Dear colleague,

A strong spin lock on the electron removes the first-order hyperfine splitting from the nuclear spectrum and leaves the quadrupole splitting in place. If the hyperfine coupling has a part transverse to the static field, a lock whose strength matches a nuclear frequency makes the two spins exchange polarisation instead. I derive both results from one Hamiltonian, for a nuclear spin 1/2 and for the spin 1 of the nitrogen nucleus in your copper complex, and then put in numbers for a model of that nitrogen.

## Premises and conventions

I write every Hamiltonian in angular frequency units, with dimensionless spin operators. The system is one electron spin $S=1/2$ coupled to one nuclear spin $I=1/2$ or $I=1$, in a static field $B_0$ along $z$. I abbreviate $K=I(I+1)$. The motion is unitary, with no relaxation. Four further premises fix the Hamiltonian.

1. The Zeeman terms are $\omega_S S_z+\omega_I I_z$, with $\omega_I=-\gamma_n B_0$ and $\gamma_n$ the nuclear gyromagnetic ratio. Any hyperfine field of the copper nucleus is static and is counted in $\omega_S$.

2. The frequency $\omega_S$ is so far above the hyperfine couplings that I drop the hyperfine terms containing $S_x$ or $S_y$. What remains is $S_z(A_{zx}I_x+A_{zy}I_y+A_{zz}I_z)$. I turn the nuclear $x$ axis onto the transverse part, which gives $S_z(AI_z+BI_x)$ with $A=A_{zz}$ and $B=(A_{zx}^2+A_{zy}^2)^{1/2}$.

3. For $I=1$ the electric field gradient is axial, with its axis along the static field. The quadrupole term is then $P(I_z^2-K/3)$ with $P=3e^2qQ/(4\hbar)$, where $eq$ is the field gradient along the axis and $Q$ the nuclear quadrupole moment. For $I=1/2$ I set $P=0$.

4. The microwave field adds $2\omega_1\cos(\omega_{\rm mw}t)\,S_x$, with $\omega_1>0$. Both $\omega_1$ and the magnitude of the offset $\Omega=\omega_S-\omega_{\rm mw}$ are far below $\omega_{\rm mw}$, and I make the rotating-wave approximation.

To carry out the last step, multiply the state by $\exp(i\phi S_z)$ with $\phi=\omega_{\rm mw}t$. This replaces $\omega_S$ by $\Omega$, leaves the nuclear and hyperfine terms unchanged, and turns the microwave term into

$$2\omega_1\cos\phi\,(S_x\cos\phi-S_y\sin\phi)=\omega_1S_x+\omega_1(S_x\cos2\phi-S_y\sin2\phi).$$

Dropping the part that oscillates at $2\omega_{\rm mw}$ leaves

$$H=\Omega S_z+\omega_1S_x+\omega_II_z+P\left(I_z^2-\tfrac{K}{3}\right)+AS_zI_z+BS_zI_x. \tag{1}$$

A rotation of the nuclear spin by $\pi$ about $x$ reverses the signs of $\omega_I$ and $A$ and preserves $B$ and $P$. I use this freedom to make $\omega_I$ positive. From here on, $\omega_I$ stands for $|\gamma_nB_0|$, and the sign of $A$ refers to that choice.

Without hyperfine coupling, the nuclear transition from $I_z=m$ to $m+1$ has the frequency

$$u_m=\omega_I+2P\left(m+\tfrac{1}{2}\right). \tag{2}$$

I take $|P|<\omega_I$, so these frequencies are positive. With hyperfine coupling but without microwaves, $S_z$ is conserved and can be replaced by its eigenvalue $m_S=\pm1/2$. For $B=0$ and $|A|<2u_m$ the nuclear frequencies are then $u_m+m_SA$, so each line is a doublet of splitting $|A|$. This is the splitting that the lock is to remove.

## The locked basis

I divide (1) into $H=H_0+V$, with

$$H_0=\omega_1S_x+\omega_II_z+P\left(I_z^2-\tfrac{K}{3}\right),\qquad V=S_z(\Omega+AI_z+BI_x). \tag{3}$$

The electron eigenstates of $H_0$ are $|s\rangle=(|{\uparrow}\rangle+s|{\downarrow}\rangle)/\sqrt2$, with $s=\pm1$ and $S_x|s\rangle=(s/2)|s\rangle$. They describe an electron locked parallel or antiparallel to the microwave field. The product states $|s,m\rangle$ have the energies

$$E^{(0)}_{s,m}=\frac{s\omega_1}{2}+\omega_Im+P\left(m^2-\tfrac{K}{3}\right). \tag{4}$$

I call the levels with a common $s$ a manifold. From the definition of $|s\rangle$ it follows that $S_z|s\rangle=\tfrac12|{-s}\rangle$, so every term of $V$ takes the electron to the other manifold. The nuclear elements are $\langle m+1|I_x|m\rangle=c_m/2$, with $c_m=\sqrt{K-m(m+1)}$. This coefficient vanishes at the ends of the ladder, $m=I$ and $m=-I-1$. The state $|s,m\rangle$ therefore has at most three partners:

$$\begin{aligned}
\langle -s,m|V|s,m\rangle&=\tfrac12(\Omega+Am), &\text{gap: }& s\omega_1,\\
\langle -s,m+1|V|s,m\rangle&=\tfrac14Bc_m, &\text{gap: }& s\omega_1-u_m,\\
\langle -s,m-1|V|s,m\rangle&=\tfrac14Bc_{m-1}, &\text{gap: }& s\omega_1+u_{m-1}.
\end{aligned} \tag{5}$$

Each gap is the energy (4) of $|s,m\rangle$ minus that of the partner.

There is no diagonal element, so no level shifts in first order. This is the decoupling: a locked electron has $\langle S_z\rangle=0$ and exerts no mean hyperfine field on the nucleus.

The same holds in every odd order. A rotation of the electron spin by $\pi$ about $x$ preserves $H_0$ and reverses $V$, so $H_0+\lambda V$ and $H_0-\lambda V$ have the same spectrum. A level that starts from a nondegenerate level of $H_0$ is thus an even function of $\lambda$. If $A$, $B$ and $\Omega$ all count as first order, the first correction beyond second order is of fourth order.

## The levels under a strong lock

Each manifold spans a width $2I\omega_I$, so the two are separated by $G=\omega_1-2I\omega_I$. For decoupling I assume

$$G\gg|A|,\ B,\ |\Omega|,\qquad \frac{B\,(|\Omega|+|A|+B)}{G}\ll u_m\quad\text{for each transition}. \tag{6}$$

The first condition makes every element in (5) small against its gap, and it implies $\omega_1\gg|A|,B,|\Omega|$. The second concerns two successive actions of $V$, which return the electron to its manifold and can change $m$. It keeps that indirect coupling small against the nuclear spacings.

Nondegenerate Rayleigh–Schrödinger theory gives the second-order shift as the sum of the squared elements divided by their gaps. With $1/s=s$,

$$E^{(2)}_{s,m}=\frac{s(\Omega+Am)^2}{4\omega_1}+\frac{B^2}{16}\left[\frac{c_m^2}{s\omega_1-u_m}+\frac{c_{m-1}^2}{s\omega_1+u_{m-1}}\right]. \tag{7}$$

A weak radio-frequency probe couples to $I_x$, which in zeroth order conserves $s$ and changes $m$ by one. By the nuclear frequencies under the lock I therefore mean the differences $E_{s,m+1}-E_{s,m}$.

## Nuclear spin 1/2

There is one nuclear transition, with $u_{-1/2}=\omega_I$ and $c_{-1/2}=1$. Equation (7) becomes

$$E^{(2)}_{s,\pm1/2}=\frac{s(\Omega\pm A/2)^2}{4\omega_1}+\frac{B^2}{16(s\omega_1\pm\omega_I)}.$$

To subtract the two shifts, use $[(\Omega+A/2)^2-(\Omega-A/2)^2]/2=A\Omega$ and

$$\frac{1}{s\omega_1+\omega_I}-\frac{1}{s\omega_1-\omega_I}=-\frac{2\omega_I}{\omega_1^2-\omega_I^2}.$$

The nuclear frequency through second order is

$$\boxed{\ \omega^{(s)}=\omega_I+s\,\frac{A\Omega}{2\omega_1}-\frac{B^2\omega_I}{8(\omega_1^2-\omega_I^2)}\ } \tag{8}$$

The splitting is $|A\Omega|/\omega_1$, which is $|A|$ scaled by $|\Omega|/\omega_1$. It collapses on resonance. The $B^2$ term is the same in both manifolds, so it lowers the line without splitting it.

On resonance I can prove the collapse to all orders. Write $\mathbf S=\boldsymbol\sigma/2$ and $\mathbf I=\boldsymbol\tau/2$ in terms of Pauli matrices. For $\Omega=0$,

$$H=\tfrac12\omega_1\sigma_x+\tfrac12\omega_I\tau_z+\tfrac14\sigma_z(A\tau_z+B\tau_x).$$

In the square of this operator the cross terms between anticommuting matrices cancel. With $W=\sqrt{\omega_1^2+A^2/4}$, the result is

$$H^2=\frac{W^2+\omega_I^2}{4}+\frac{B^2}{16}+\frac{\omega_IW}{2}\,M,\qquad M=\frac{\omega_1\sigma_x\tau_z+\tfrac12A\sigma_z}{W}.$$

The two terms of $M$ anticommute, so $M^2=1$. Since $M$ is traceless, it has the eigenvalues $+1$ and $-1$ twice each. Hence $H^2$ has the eigenvalues $R_+^2/4$ and $R_-^2/4$ twice each, where

$$R_\pm=\sqrt{(W\pm\omega_I)^2+B^2/4}. \tag{9}$$

The unitary operator $\sigma_z\tau_y$ anticommutes with every term of $H$, so the levels come in pairs of opposite sign. They are $\pm R_+/2$ and $\pm R_-/2$.

For $W>\omega_I$ the upper manifold consists of $R_+/2$ and $R_-/2$, and the lower one of their negatives. Both have the same spacing,

$$\omega^{(+1)}=\omega^{(-1)}=\tfrac12(R_+-R_-), \tag{10}$$

which proves the collapse. Expanding in $B$ gives $R_\pm\simeq W\pm\omega_I+B^2/[8(W\pm\omega_I)]$, and (10) becomes $\omega_I-B^2\omega_I/[8(W^2-\omega_I^2)]$. Replacing $W$ by $\omega_1$ changes this in fourth order, so (8) is recovered at $\Omega=0$.

## Nuclear spin 1

Your nitrogen has two transitions. I label $0\leftrightarrow1$ by $+$ and $-1\leftrightarrow0$ by $-$. Their bare frequencies are $u_\pm=\omega_I\pm P$, and both have $c_m^2=2$. Equation (7) gives

$$\begin{aligned}
E^{(2)}_{s,1}&=\frac{s(\Omega+A)^2}{4\omega_1}+\frac{B^2}{8}\,\frac{1}{s\omega_1+u_+},\\
E^{(2)}_{s,0}&=\frac{s\Omega^2}{4\omega_1}+\frac{B^2}{8}\left[\frac{1}{s\omega_1-u_+}+\frac{1}{s\omega_1+u_-}\right],\\
E^{(2)}_{s,-1}&=\frac{s(\Omega-A)^2}{4\omega_1}+\frac{B^2}{8}\,\frac{1}{s\omega_1-u_-}.
\end{aligned}$$

Define $D_\pm=\omega_1^2-u_\pm^2$ and clear each denominator with $1/(s\omega_1+u)=(s\omega_1-u)/(\omega_1^2-u^2)$, valid for either sign of $u$. The differences of adjacent levels are

$$\begin{aligned}
\omega_+^{(s)}&=u_++\frac{sA(\Omega+A/2)}{2\omega_1}-\frac{B^2}{8}\left[\frac{2u_+}{D_+}+\frac{s\omega_1-u_-}{D_-}\right],\\
\omega_-^{(s)}&=u_-+\frac{sA(\Omega-A/2)}{2\omega_1}-\frac{B^2}{8}\left[\frac{2u_-}{D_-}-\frac{s\omega_1+u_+}{D_+}\right].
\end{aligned}$$

Separating the terms even and odd in $s$ writes each transition as a doublet,

$$\omega_\pm^{(s)}=\bar\omega_\pm+\tfrac12s\,\delta_\pm, \tag{11}$$

with the centre and the signed splitting

$$\bar\omega_\pm=u_\pm-\frac{B^2}{8}\left[\frac{2u_\pm}{D_\pm}-\frac{u_\mp}{D_\mp}\right], \tag{12}$$

$$\delta_\pm=\frac{A\Omega}{\omega_1}\pm\frac{A^2}{2\omega_1}\mp\frac{B^2\omega_1}{4D_\mp}. \tag{13}$$

For $P=0$ the centres and the offset term reproduce (8). The last two terms of (13) are new, and they survive on resonance. For $P=0$ they come from the part of (7) that is odd in $s$ and proportional to $m^2$, namely $sm^2\left[\frac{A^2}{4\omega_1}-\frac{B^2\omega_1}{8(\omega_1^2-\omega_I^2)}\right]$. For spin 1/2 both levels have the same $m^2$, and such a term cancels from the frequency. For spin 1 it acts as an extra quadrupole term with opposite signs in the two manifolds.

The difference

$$\delta_+-\delta_-=\frac{A^2}{\omega_1}-\frac{B^2\omega_1}{4}\left(\frac1{D_+}+\frac1{D_-}\right)$$

does not contain $\Omega$. Unless it happens to vanish, no choice of offset closes both doublets. You can narrow both by raising the lock strength, since (13) falls as $1/\omega_1$ at large $\omega_1$.

The centres contain neither $A$ nor $\Omega$ at this order, so they are the quantities from which to take the quadrupole coupling. Subtracting them gives $2P-(3B^2/8)(u_+/D_+-u_-/D_-)$. With $u_+D_--u_-D_+=2P(\omega_1^2+u_+u_-)$ and $u_+u_-=\omega_I^2-P^2$, this is

$$\boxed{\ \bar\omega_+-\bar\omega_-=2P\left[1-\frac{3B^2}{8}\,\frac{\omega_1^2+\omega_I^2-P^2}{D_+D_-}\right]\ } \tag{14}$$

To leading order the distance between the doublet centres is thus $2|P|$, and the $B^2$ term in (14) is its second-order correction.

## Matched irradiation

Now lower $\omega_1$ towards one of the frequencies $u_m$. The gap between $|{+1},m\rangle$ and $|{-1},m+1\rangle$ is $\omega_1-u_m$, while their coupling stays at $Bc_m/4$. For $B\ne0$ the corresponding term of (7) diverges at the match, and the nondegenerate series fails. For spin 1/2 this is the pole of (8) at $\omega_1=\omega_I$.

In place of (6) I now assume weak coupling: $|A|$, $B$, $|\Omega|$ and $|\omega_1-u_m|$ are all small against the smallest bare nuclear frequency. By (4), every other level then lies about one nuclear spacing or more from the pair. Quasi-degenerate perturbation theory applies, with the coupling inside the pair kept in full and the other levels included in second order.

In the basis $|{+1},m\rangle$, $|{-1},m+1\rangle$, and apart from a constant, the Hamiltonian of the pair is

$$H_{\rm pair}=\frac12\begin{pmatrix}\Delta&g\\ g&-\Delta\end{pmatrix},\qquad g=\frac{Bc_m}{2}. \tag{15}$$

The off-diagonal element has no second-order correction, because two actions of $V$ restore $s$ and the two states have opposite $s$. Each diagonal element is (4) plus (7), with the resonant term left out. Their difference is

$$\Delta=\omega_1-u_m+\frac{(\Omega+Am)^2+(\Omega+A(m+1))^2}{4\omega_1}+\frac{B^2}{16}\left[\frac{c_{m-1}^2}{\omega_1+u_{m-1}}+\frac{c_{m+1}^2}{\omega_1+u_{m+1}}\right]. \tag{16}$$

Put $\Gamma=\sqrt{\Delta^2+g^2}$. Since $H_{\rm pair}^2=\Gamma^2/4$, the exponential series sums to

$$e^{-iH_{\rm pair}t}=\cos\frac{\Gamma t}{2}-\frac{2iH_{\rm pair}}{\Gamma}\sin\frac{\Gamma t}{2}.$$

A system prepared in $|{+1},m\rangle$ is therefore found in $|{-1},m+1\rangle$ with the probability

$$p(t)=\frac{g^2}{\Delta^2+g^2}\,\sin^2\frac{\Gamma t}{2}. \tag{17}$$

Within the pair, $\langle S_x\rangle=\tfrac12-p$ and $\langle I_z\rangle=m+p$. What the electron loses in $\langle S_x\rangle$, the nucleus gains in $\langle I_z\rangle$, so the motion is an electron–nuclear flip-flop. The transfer is complete at $\Delta=0$, first at the time $t=\pi/g$, and its amplitude is halved at $|\Delta|=g$.

For spin 1/2, $c_m=1$, and at the match

$$\boxed{\ p(t)=\tfrac12\left[1-\cos\frac{Bt}{2}\right]\ } \tag{18}$$

The flip-flops oscillate at the angular frequency $B/2$. To leading order the match is $\omega_1=\omega_I$, and you may use this condition as it stands when the second-order terms of (16) are small against $g$. For $\Omega=0$ those terms move the match to $\omega_1=\omega_I-A^2/(8\omega_I)$.

The closed solution (9) confirms both statements. Its two inner levels are separated by $R_-$, which has its minimum $B/2$ at $W=\omega_I$. That is $\omega_1=\sqrt{\omega_I^2-A^2/4}$, whose expansion is the shifted match just found.

For spin 1, $c_m=\sqrt2$, so the flip-flop frequency is $g=B/\sqrt2$, and each transition has its own match. Set $\Omega=0$ and $\Delta=0$ in (16), put $\omega_1=u_\pm$ in the second-order terms, and use $u_++u_-=2\omega_I$. The two matching fields are

$$\omega_1^\pm=u_\pm-\frac{A^2}{4u_\pm}-\frac{B^2}{16\omega_I}. \tag{19}$$

## A model nitrogen in a copper complex

I take a weakly coupled nitrogen nucleus, with $I=1$, in a complex of one fixed orientation that satisfies premise 3. The assumed parameters are $\omega_I/2\pi$ = 4 MHz, $A/2\pi$ = 1.5 MHz, $B/2\pi$ = 0.6 MHz and $P/2\pi$ = 0.6 MHz. The results belong to this model. All frequencies below are angular frequencies divided by $2\pi$.

**Without microwaves.** I diagonalise the nuclear Hamiltonian for each $m_S$. The $+$ transition gives lines at 3.86 and 5.36 MHz, and the $-$ transition gives lines at 2.67 and 4.16 MHz. The two hyperfine doublets interleave, so the two highest lines belong to different transitions.

**Under a strong lock.** Set the lock strength to 40 MHz, first on resonance and then at an offset of 2 MHz. In the conditions (6), $G$ is 32 MHz. The indirect coupling in the second condition is 0.077 MHz with the offset, against a smallest nuclear spacing of 3.4 MHz.

The table gives the four lines in MHz, from (11)–(13) and from numerical diagonalisation of (1).

| Line | On resonance, formula | On resonance, numerical | With offset, formula | With offset, numerical |
|---|---|---|---|---|
| $\omega_+^{(+1)}$ | 4.6128 | 4.6128 | 4.6503 | 4.6502 |
| $\omega_+^{(-1)}$ | 4.5869 | 4.5869 | 4.5494 | 4.5496 |
| $\omega_-^{(+1)}$ | 3.3870 | 3.3870 | 3.4245 | 3.4245 |
| $\omega_-^{(-1)}$ | 3.4129 | 3.4129 | 3.3754 | 3.3754 |

The largest difference between formula and diagonalisation is 0.21 kHz. On resonance, (13) gives $\delta_+$ = 25.9 kHz and $\delta_-$ = −25.8 kHz. The lock has narrowed the $+$ doublet by a factor of 58, and the doublets no longer interleave. The offset adds 75 kHz to both signed splittings.

Both doublets close onto the bare frequencies $u_\pm$ as the lock grows stronger, while the distance between their centres stays near $2P$. The figure shows the four lines from numerical diagonalisation of (1) against the lock strength, for $\Omega=0$ and the model values of $\omega_I$, $A$, $B$ and $P$. Since $\delta_+$ and $\delta_-$ have opposite signs here, the manifold $s=+1$ gives the upper line of the $+$ doublet and the lower line of the $-$ doublet.

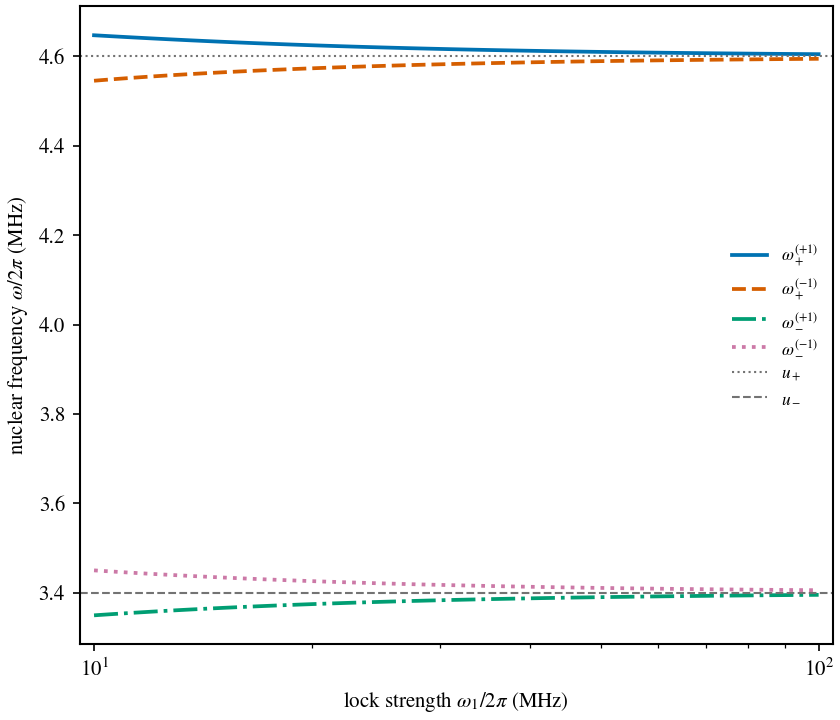

Half the distance between the numerical doublet centres is 599.95 kHz on resonance and 600.00 kHz with the offset. Equation (14) gives 599.95 kHz for both. Reading the value on resonance as $P/2\pi$, you would obtain the quadrupole coupling constant $e^2qQ/h$ = 799.9 kHz, against 800.0 kHz put into the model.

**At the match.** For the $+$ transition at zero offset, (19) puts the match at a lock strength of 4.47 MHz, which is 128 kHz below the bare nuclear frequency. The flip-flop frequency $B/\sqrt2$ is 424 kHz, and diagonalising (1) at that lock strength gives a splitting of the pair of 419 kHz. Equation (17) places the first complete transfer at 1.18 µs. Propagating $|{+1},0\rangle$ for that time with the full Hamiltonian (1) puts a population of 0.97 into $|{-1},1\rangle$.